# Area scaling of the relative ageing spread

I compare two p-channel transistors after the same stress: the small pull-up of an SRAM cell and the wide device of a logic buffer. The claim to derive is that their mean threshold shifts agree, while the relative spread from device to device grows as the inverse square root of gate area.

## Model and conventions

The gate has width $W$, length $L$ and area $A=WL$. I write $V\ge 0$ for the magnitude of the threshold-voltage shift of one device at the end of the stress. Means and variances are taken over an ensemble of nominally identical devices, so "spread" means device-to-device standard deviation and not fluctuation in time.

The premises are these.

1. The number $N$ of charged defects in a gate is Poisson distributed with mean $\mu=DA$. The areal density $D$ of charged defects is the same for both devices.
2. Defect number $i$ shifts the threshold by a step $u_i\ge 0$, and the steps add:
$$V=\sum_{i=1}^{N}u_i,\qquad V=0\ \text{ if } N=0 .$$
3. The steps are independent of one another and of $N$. Each has the exponential density
$$f(u)=\frac{1}{h}\,e^{-u/h},\qquad u\ge 0 .$$
4. The mean step scales inversely with gate area, $h=h_0/A$, where $h_0$ is the same for both devices and has the unit of voltage times area.

The result I want is
$$\boxed{\;\langle V\rangle = D h_0,\qquad r\equiv\frac{\sigma_V}{\langle V\rangle}=\sqrt{\frac{2}{D\,W L}}\;}$$

The factor 2 depends on the exponential density in premise 3. I therefore keep track of where it enters.

## Route 1: fix the count, then average over it

My first route sorts the devices by their number of defects. Within a class of fixed $N=n$ the shift is a sum of $n$ independent steps, and its moments follow from the moments of one step.

**One step.** Integration by parts gives
$$\langle u\rangle=\int_0^\infty \frac{u}{h}e^{-u/h}\,du=h,\qquad
\langle u^2\rangle=\int_0^\infty \frac{u^2}{h}e^{-u/h}\,du=2h^2 .$$
The variance of a single step is thus $2h^2-h^2=h^2$.

**A class with $n$ defects.** The mean is $\langle V\,|\,n\rangle=nh$. For the mean square I expand the square of the sum. It contains $n$ squared terms, each with mean $2h^2$, and $n(n-1)$ ordered pairs of different defects, each with mean $h\cdot h$ by independence:
$$\langle V^2\,|\,n\rangle=2nh^2+n(n-1)h^2=n(n+1)h^2 .$$

**The Poisson count.** I need two moments of $N$. The first is $\langle N\rangle=\mu$. For the second, the terms $n=0$ and $n=1$ vanish, and the factor $n(n-1)$ cancels against the factorial:
$$\langle N(N-1)\rangle=\sum_{n=2}^{\infty}e^{-\mu}\frac{\mu^n}{(n-2)!}=\mu^2 .$$

**All devices.** Since $n(n+1)=n(n-1)+2n$, averaging over the classes gives
$$\langle V\rangle=\mu h,\qquad \langle V^2\rangle=h^2(\mu^2+2\mu).$$
Subtracting the squared mean leaves
$$\sigma_V^2=2\mu h^2 .$$

**Insert the area.** With $\mu=DA$ and $h=h_0/A$,
$$\langle V\rangle=DA\,\frac{h_0}{A}=Dh_0,\qquad
\sigma_V^2=2DA\,\frac{h_0^2}{A^2}=\frac{2Dh_0^2}{A}.$$
The ratio is
$$r=\frac{h_0\sqrt{2D/A}}{Dh_0}=\sqrt{\frac{2}{DA}} ,$$
which is the boxed result.

**Where the 2 comes from.** The law of total variance splits $\sigma_V^2$ into two parts. The variance within the classes, averaged over $N$, is $\langle N\rangle h^2=\mu h^2$. The variance of the class means $Nh$ is $h^2\,\mathrm{Var}(N)=\mu h^2$. Unequal step heights and unequal defect counts therefore contribute equal halves. If all steps had the same height $h$, the first half would vanish and $r$ would be $\sqrt{1/(DA)}$.

## Route 2: build the population in thin batches

My second route never sorts by $N$ and does not start from the Poisson formula. I assemble the final defect population from successive thin batches and follow the whole distribution of $V$ as the density rises from zero to $D$.

**The batches.** Let $x$ be the areal density accumulated so far. It is a label for the construction and not the stress time. The next batch, of density $dx$, obeys three rules:

- it adds one defect to the gate with probability $A\,dx+o(dx)$;
- it adds more than one with probability $o(dx)$;
- it is independent of everything already in the gate.

**A function that carries the distribution.** I use the Laplace transform
$$G(s,x)=\langle e^{-sV}\rangle,\qquad s\ge 0 .$$
The transform suits sums: an independent addition $u$ to $V$ multiplies $G$ by the mean of $e^{-su}$. For one exponential step this mean is
$$g(s)=\int_0^\infty e^{-su}\,\frac{1}{h}e^{-u/h}\,du=\frac{1}{1+hs} .$$

**One batch.** With probability $1-A\,dx$ the shift stays as it is, and with probability $A\,dx$ it gains one step:
$$G(s,x+dx)=G(s,x)\left[1-A\,dx+A\,dx\,g(s)\right]+o(dx).$$
I subtract $G(s,x)$, divide by $dx$ and let $dx\to0$:
$$\frac{\partial G}{\partial x}=-A\left[1-g(s)\right]G=-\frac{A\,hs}{1+hs}\,G .$$

**Solve it.** At $x=0$ the gate holds no charged defects, so $V=0$ and $G(s,0)=1$. The coefficient of $G$ does not depend on $x$, and integration up to $x=D$ gives
$$G(s,D)=\exp\!\left(-\frac{DA\,hs}{1+hs}\right).$$

**Read off mean and variance.** The logarithm of the transform begins
$$\ln G=-\langle V\rangle s+\tfrac12\sigma_V^2s^2-\dots$$
For $|hs|<1$ the geometric series gives
$$\ln G=-DA\left(hs-h^2s^2+h^3s^3-\dots\right).$$
Comparing the coefficients of $s$ and $s^2$,
$$\langle V\rangle=DAh,\qquad \sigma_V^2=2DAh^2 .$$
Here the factor 2 arises because the coefficient of $s^2$ in $\ln G$ is half the variance.

**Insert the area.** Setting $h=h_0/A$ in the exponent itself gives
$$\ln G=-\frac{Dh_0\,s}{1+h_0s/A} .$$
The term linear in $s$ is $-Dh_0s$, free of $A$. The quadratic term is $Dh_0^2s^2/A$, so $\sigma_V^2=2Dh_0^2/A$. Division by the squared mean yields
$$r^2=\frac{2Dh_0^2/A}{D^2h_0^2}=\frac{2}{DA},$$
and the boxed result stands again.

**What the transform adds.** Three further statements follow from the same exponent.

- *Large gates.* For $A\to\infty$ at fixed $s$, $G\to e^{-Dh_0s}$. This is the transform of a shift with the single value $Dh_0$, so the distribution contracts onto its mean.
- *Unshifted devices.* For $s\to\infty$, $e^{-sV}$ tends to 1 if $V=0$ and to 0 otherwise. Hence the fraction of devices with no shift is $P(V=0)=e^{-DA}$.
- *Skewness.* The coefficient of $s^3$ in $\ln G$ is minus one sixth of the third central moment, which is therefore $6DAh^3$. Divided by $\sigma_V^3$, it gives the skewness
$$\frac{6DAh^3}{(2DAh^2)^{3/2}}=\frac{3}{2}\sqrt{\frac{2}{DA}}=\frac32\,r .$$
The distribution leans towards large shifts, and more so in the smaller gate.

## A check by cutting the wide gate into strips

I can test whether premise 4 is consistent with a wide device seen as many narrow ones. Let a gate of area $mA$ consist of $m$ equal strips of area $A$ with independent defect populations, and suppose that the shift of the whole gate is the arithmetic mean of the strip shifts:
$$V_{\text{wide}}=\frac1m\sum_{j=1}^{m}V_j .$$
Dividing by $m$ replaces $s$ by $s/m$, and independence multiplies the $m$ transforms. The exponent becomes
$$m\left(-\frac{Dh_0\,s/m}{1+h_0s/(mA)}\right)=-\frac{Dh_0\,s}{1+h_0s/(mA)} .$$
This is the exponent of a single gate of area $mA$. The averaging rule thus reproduces the full distribution, including the step scaling $h_0/(mA)$. The mean of the $m$ strips equals that of one strip, and the standard deviation is smaller by $\sqrt m$.

## Numbers for the pull-up and the buffer

I take a model pair with a common gate length of 20 nm. The pull-up is 40 nm wide and the buffer device 1000 nm. For both I use an assumed charged-defect density $D$ of 10¹² cm$^{-2}$ and an assumed step constant $h_0$ of 5 V nm$^2$. The values below belong to this model.

| Quantity | SRAM pull-up | Logic buffer |
|---|---|---|
| Gate area (nm$^2$) | 800 | 20000 |
| Mean number of defects $DA$ | 8 | 200 |
| Mean step $h$ (mV) | 6.25 | 0.250 |
| Mean shift $Dh_0$ (mV) | 50 | 50 |
| Standard deviation $\sigma_V$ (mV) | 25 | 5 |
| Relative spread $r$ | 0.500 | 0.100 |
| Skewness $3r/2$ | 0.750 | 0.150 |

The buffer has 25 times the area of the pull-up. Its relative spread is smaller by the square root of that ratio, a factor of 5. The mean shift is the same in both columns, so a comparison of means alone does not reveal the difference. In the pull-up population a fraction 3.35 × 10⁻⁴ of the devices has no shift at all.

The plot below shows the mean shift and the limits one standard deviation above and below it against gate width, with the length held at 20 nm, $D$ at 10¹² cm$^{-2}$ and $h_0$ at 5 V nm$^2$. The mean stays level while the limits close in on it, from 25 mV on either side at the pull-up to 5 mV at the buffer.

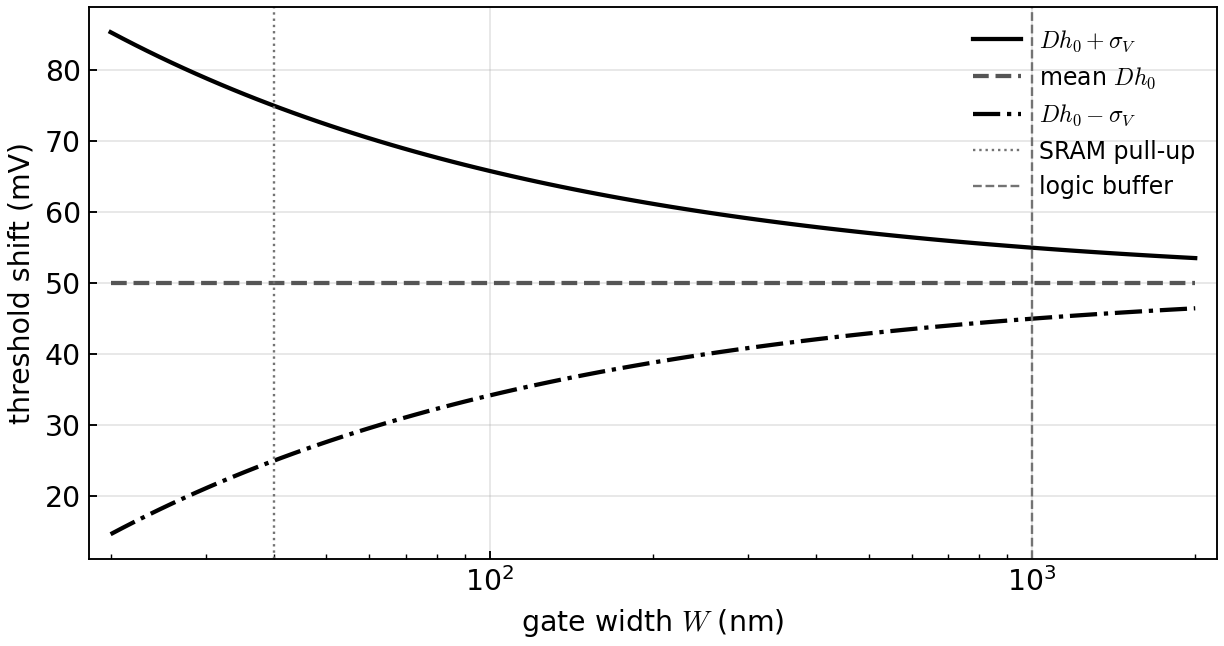

**Turning the result round.** For a chosen relative spread $r$ the area follows from $A=2/(Dr^2)$. If I ask for $r$ equal to 0.2 at the same length and density, the gate must be 250 nm wide. Halving the permitted $r$ multiplies the required area by four.

**Further stress.** Let $D$ grow while $h_0$ stays fixed. Then $\langle V\rangle$ grows as $D$ and $\sigma_V$ as $\sqrt D$, so the absolute spread rises while the relative spread falls. Eliminating $D$ gives
$$\sigma_V^2=\frac{2h_0}{A}\,\langle V\rangle=2h\,\langle V\rangle .$$
For a given gate the ratio of variance to mean is twice the mean step, whatever the density reached.

## What each route assumes

**Shared by both.** The steps add, and every device of the ensemble has the same expected density $D$. The rule $h=h_0/A$ has a limited role: both routes give $r^2=2\mu h^2/(\mu h)^2=2/\mu$, in which $h$ cancels. The rule makes the *mean* independent of area. The inverse square root in the *relative spread* comes from $\mu=DA$.

**Route 1 uses second moments.** It does not need the full Poisson and exponential laws. To see what it needs, let the count have $\mathrm{Var}(N)=F\mu$, and let each step have mean $h$ and standard deviation $ch$. At given $N$ the steps are taken as uncorrelated, with these moments independent of $N$. The two parts of the variance are then $\mu c^2h^2$ and $F\mu h^2$, so
$$r^2=\frac{F+c^2}{DA} .$$
The boxed result requires $F+c^2=2$, which the premises supply through $F=1$ and $c=1$. The inverse-square-root law survives for other values, provided $F+c^2$ does not change with area.

An example with $F\neq1$ is a gate with a fixed number $M$ of possible sites, each charged independently with probability $p$. The count is binomial with mean $Mp$ and variance $Mp(1-p)$, so $F=1-p$. With exponential steps,
$$r^2=\frac{2-p}{DA},\qquad D=\frac{Mp}{A},$$
and the boxed form returns for $p\to0$ at fixed $D$.

**Route 2 uses independent batches.** It assumes that a new defect arrives with a probability proportional to area and regardless of those already present, and that its step is drawn from the same density $f$ each time. The Poisson count is then a consequence. If every step is replaced by the number 1, $g(s)$ becomes $e^{-s}$ and the same equation gives $\exp[-DA(1-e^{-s})]$, the transform of a Poisson variable. The full exponential density is needed for the closed form of $G$, the unshifted fraction needs $u>0$ with probability one, and the variance needs $\langle u^2\rangle=2h^2$.

**If the density itself varies.** Suppose premise 1 is relaxed so that $D$ differs between devices, with mean $\bar D$ and a relative standard deviation $d$ that does not depend on area. At given $D$ the mean is $Dh_0$ and the variance $2Dh_0^2/A$. The law of total variance adds the variance of the means, $h_0^2d^2\bar D^2$, and
$$r^2=\frac{2}{\bar DA}+d^2 .$$
The spread of a large gate then tends to $d$ instead of zero. The pure area law for the pull-up and the buffer thus rests on $d=0$, the common density with which both derivations began.